\section*{Surge voltage after ideal current snap-off: limits and scaling}

\subsection*{1. Model and result}

\textbf{Conventions.} The diode voltage $v$ is positive in reverse. The loop current $i$ is positive when it flows through the diode from cathode to anode, so positive $i$ charges the diode to higher reverse voltage.

\textbf{Premises.} Supply voltage $V_R>0$, loop inductance $L$, constant diode capacitance $C$, no resistance. At $t=0$ the stored plasma stops supplying current. At that instant $v=V_0\ge 0$ and $i=I_0>0$. From then on the whole loop current charges $C$:
\begin{equation}
L\frac{di}{dt}=V_R-v,\qquad C\frac{dv}{dt}=i .
\end{equation}
Set $x=v-V_R$ and $d=V_0-V_R$. Then
\begin{equation}
\frac{d}{dt}\left(\tfrac12 Li^2+\tfrac12 Cx^2\right)=-xi+xi=0 .
\end{equation}
The first voltage peak is the first zero of $i$. There $di/dt\le 0$, hence $x\ge 0$, and the positive root applies:
\begin{equation}
V_{\rm peak}=V_R+S,\qquad S=\sqrt{d^2+a^2},\qquad a=I_0Z,\qquad Z=\sqrt{L/C}.
\end{equation}
$S$ is the overshoot above the supply. It combines two voltages in quadrature: the initial imbalance $|d|$ and the inductive voltage $a$.

\subsection*{2. Dimensional analysis}

The six quantities $V_{\rm peak},V_R,V_0,I_0,L,C$ are built from three independent dimensions: voltage, current, time. Three dimensionless groups remain:
\begin{equation}
\frac{V_{\rm peak}}{V_R}=F\!\left(\frac{V_0}{V_R},\ \frac{I_0}{V_R}\sqrt{\frac LC}\right).
\end{equation}
Time enters through $L$ and $C$ alone and must cancel, so the peak depends on $L/C$. Multiplying both $L$ and $C$ by $\lambda$ leaves the peak unchanged and stretches the waveform in time by $\lambda$.

The circuit equations contain voltages through $x$ alone. This shift symmetry removes one more group. For $d\ne0$,
\begin{equation}
\frac{S}{|d|}=\sqrt{1+r^2},\qquad r=\frac{I_0}{|d|}\sqrt{\frac LC}.
\end{equation}
The sign of $d$ drops out of the overshoot, though not out of the time to peak (Section 5).

\subsection*{3. Current, inductance, capacitance}

Expand in $r$ and in $1/r$:
\begin{align}
r\ll1:&\quad S=|d|\left(1+\frac{r^2}{2}-\frac{r^4}{8}+\dots\right),\\
r\gg1:&\quad S=a\left(1+\frac{1}{2r^2}-\frac{1}{8r^4}+\dots\right).
\end{align}
With the other parameters fixed, each of $I_0$, $L$, $C$ has its crossover at $r=1$, where the two leading terms are equal:

\begin{center}
\begin{tabular}{llll}
Parameter & $S$ for $r\ll1$ & $S$ for $r\gg1$ & Crossover\\ \hline
$I_0$ & small: $|d|+\dfrac{LI_0^2}{2C|d|}$ & large: $I_0Z+\dfrac{d^2}{2I_0Z}$ & $|d|\sqrt{C/L}$\\[2ex]
$L$ & small: same, linear in $L$ & large: same, leading $L^{1/2}$ & $Cd^2/I_0^2$\\[1ex]
$C$ & large: same, correction $\propto C^{-1}$ & small: same, leading $C^{-1/2}$ & $LI_0^2/d^2$
\end{tabular}
\end{center}

\textbf{Error of the two-term forms.} With $y=r^2$, the ratio of the small-$r$ form to $S$ is $(1+y/2)/\sqrt{1+y}$. Its derivative is $y/[4(1+y)^{3/2}]>0$. The large-$r$ form has the same ratio with $y\to1/y$. Switching forms at $r=1$ therefore gives an overestimate of at most 6.07\%, reached at the crossover.

\textbf{Local exponents.} Differentiating $\ln S$ gives
\begin{equation}
\frac{\partial\ln S}{\partial\ln I_0}=\frac{r^2}{1+r^2},\qquad
\frac{\partial\ln S}{\partial\ln L}=-\frac{\partial\ln S}{\partial\ln C}=\frac{r^2}{2(1+r^2)} .
\end{equation}
The current exponent runs from 0 to 1 and equals $1/2$ at the crossover. The inductance exponent runs from 0 to $1/2$ and equals $1/4$ there.

\textbf{Special case $d=0$.} The small-$r$ regime disappears: $S=I_0Z$ at every current. The overshoot then starts linearly in $I_0$, whereas for $d\ne0$ its correction starts quadratically.

\subsection*{4. Snap-off voltage and supply voltage}

\textbf{$V_0$ at fixed $V_R$.} The peak is lowest at $V_0=V_R$ and symmetric about it. The crossovers lie at $V_0=V_R\pm a$; the lower one exists if $a\le V_R$.
\begin{align}
|V_0-V_R|\ll a:&\quad V_{\rm peak}\simeq V_R+a+\frac{(V_0-V_R)^2}{2a},\\
V_0-V_R\gg a:&\quad V_{\rm peak}\simeq V_0+\frac{a^2}{2(V_0-V_R)},\\
V_R-V_0\gg a:&\quad V_{\rm peak}\simeq 2V_R-V_0+\frac{a^2}{2(V_R-V_0)} .
\end{align}
The last line is resonant charging: the capacitance swings from $V_0$ to its mirror image about $V_R$.

\textbf{$V_R$ at fixed $V_0$.} Let $S_0=\sqrt{V_0^2+a^2}$. Then
\begin{align}
V_R\ll S_0:&\quad V_{\rm peak}\simeq S_0+\left(1-\frac{V_0}{S_0}\right)V_R+\frac{a^2V_R^2}{2S_0^3},\\
V_R-V_0\gg a:&\quad V_{\rm peak}\simeq 2V_R-V_0+\frac{a^2}{2(V_R-V_0)} .
\end{align}
The straight-line parts meet at $V_R=S_0$, which serves as the crossover. The slope is
\begin{equation}
\frac{\partial V_{\rm peak}}{\partial V_R}=1-\frac{d}{S}>0 .
\end{equation}
It passes through 1 at $V_R=V_0$ and equals $1\pm1/\sqrt2$ at $V_R=V_0\pm a$. For small $a$ the curve is thus a bend of width about $2a$ between slopes 0 and 2.

\subsection*{5. Time to peak}

With $\omega=1/\sqrt{LC}$ the solution is
\begin{equation}
x=d\cos\omega t+a\sin\omega t,\qquad Zi=a\cos\omega t-d\sin\omega t .
\end{equation}
The first zero of $i$ gives $\omega t_p=\arccos(d/S)$, between 0 and $\pi$. The limits are
\begin{align}
r\ll1,\ d>0:&\quad t_p\simeq\frac{LI_0}{d}\left(1-\frac{r^2}{3}\right),\\
r\ll1,\ d<0:&\quad t_p\simeq\pi\sqrt{LC}-\frac{LI_0}{|d|},\\
r\gg1:&\quad t_p\simeq\frac{\pi}{2}\sqrt{LC}-\frac{Cd}{I_0}.
\end{align}
In the first case the leading time contains no $C$: a nearly constant voltage $d$ brings the inductor current to zero.

\subsection*{6. How abrupt is abrupt?}

Replace the step by a linear fall of the plasma current, $i_p=I_0(1-t/t_f)$ for $0<t<t_f$ and zero afterwards. Now $C\,dv/dt=i-i_p$, so during the fall
\begin{equation}
\ddot x+\omega^2x=\frac{I_0}{Ct_f},\qquad x(0)=d,\quad \dot x(0)=0 .
\end{equation}
Let $\varphi=\omega t_f/2$. Superposing the responses to the source gives, for $t>t_f$,
\begin{equation}
x=d\cos\omega t+a\,\frac{\sin\varphi}{\varphi}\,\sin(\omega t-\varphi).
\end{equation}
During the fall $\dot x=\omega(LI_0/t_f-d)\sin\omega t$. Take $d<LI_0/t_f$. The voltage then rises until $\omega t=\pi$ or until the fall ends, whichever comes first.

\textbf{Fast fall, $\omega t_f<\pi$.} The first peak comes after the fall, with overshoot
\begin{equation}
S_f=\sqrt{d^2-2da\,\frac{\sin^2\varphi}{\varphi}+a^2\frac{\sin^2\varphi}{\varphi^2}} .
\end{equation}
The leading corrections are
\begin{equation}
S_f\simeq S-\frac{d\,I_0t_f}{2CS}\quad(d\ne0),\qquad
S_f\simeq a\left(1-\frac{\omega^2t_f^2}{24}\right)\quad(d=0).
\end{equation}

\textbf{Slow fall, $\omega t_f\ge\pi$.} The first peak occurs at $\omega t=\pi$:
\begin{equation}
S_f=-d+\frac{2LI_0}{t_f}.
\end{equation}
The capacitance has dropped out. The two forms join at $t_f=\pi\sqrt{LC}$.

\textbf{Consequence.} For $d<0$ the first-order correction is positive: a short but finite fall gives a higher peak than the ideal step. As $t_f\to\infty$ the overshoot tends to $|d|<S$. The highest peak therefore belongs to a finite, nonzero $t_f$.

\subsection*{7. Numbers for a SiC body diode model}

Given: a 1.2 kV SiC body diode in a module with 10 nH loop inductance. Assumed model parameters: $V_R=$ 800 V, $V_0=$ 700 V, $I_0=$ 20 A, $C=$ 200 pF. All results below are those of this model.

\begin{itemize}
\item Characteristic impedance: $Z=$ 7.07 $\Omega$.
\item Voltages: $|d|=$ 100 V, $a=$ 141 V, ratio $r=$ 1.41.
\item Overshoot $S=$ 173 V, peak $V_{\rm peak}=$ 973 V, below the rating.
\item Time to peak: $t_p=$ 3.09 ns.
\item Local exponent of $S$ in $L$: 0.333.
\end{itemize}

Crossovers, each with the other parameters held at their model values:

\begin{center}
\begin{tabular}{lll}
Parameter & Model value & Crossover\\ \hline
$I_0$ & 20 A & 14.1 A\\
$L$ & 10 nH & 5 nH\\
$C$ & 200 pF & 400 pF\\
$V_0$ & 700 V & 659 V and 941 V\\
$V_R$ & 800 V & 714 V
\end{tabular}
\end{center}

The model sits on the inductive side of $r=1$. Two further assumed currents show the regimes on either side:

\begin{center}
\begin{tabular}{llll}
$I_0$ (A) & $r$ & $S$ (V) & Two-term form (V)\\ \hline
5 & 0.354 & 106.07 & 106.25 (small $r$)\\
20 & 1.41 & 173.21 & 176.78 (large $r$)\\
50 & 3.54 & 367.42 & 367.70 (large $r$)
\end{tabular}
\end{center}

\textbf{Limits set by the rating.} Let $V_B$ be the rated voltage and require $V_{\rm peak}\le V_B$, with $|d|<V_B-V_R$. For ideal snap-off,
\begin{equation}
I_0^2\,\frac LC\le (V_B-V_R)^2-d^2 .
\end{equation}
Varying one parameter at a time, this allows $I_0$ up to 54.8 A, $L$ up to 75 nH, or $C$ down to 26.7 pF.

\textbf{Finite fall.} The boundary between fast and slow fall is $\pi\sqrt{LC}=$ 4.44 ns. An assumed fall time of 1 ns raises the overshoot from 173 V to 197 V; the first-order formula gives 202 V. The largest overshoot, 211 V, occurs at $t_f=$ 2.51 ns. The corresponding peak of 1011 V remains below the rating.

Fall time $t_f$ is varied in the figure, which shows the overshoot $S_f$ at fixed $V_R=$ 800 V, $V_0=$ 700 V, $I_0=$ 20 A, $L=$ 10 nH and $C=$ 200 pF. The overshoot climbs from the ideal-step value $S$ to its maximum within the fast-fall range. It then decreases, drops below $S$ only after the boundary $\pi\sqrt{LC}$, and approaches $|d|$ for slow falls.

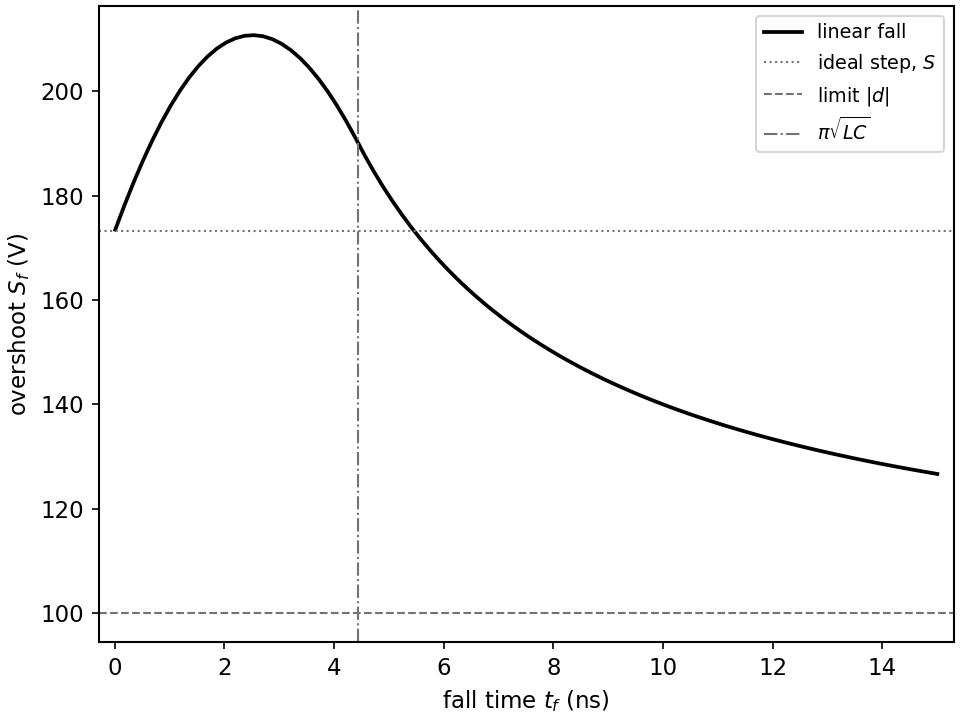

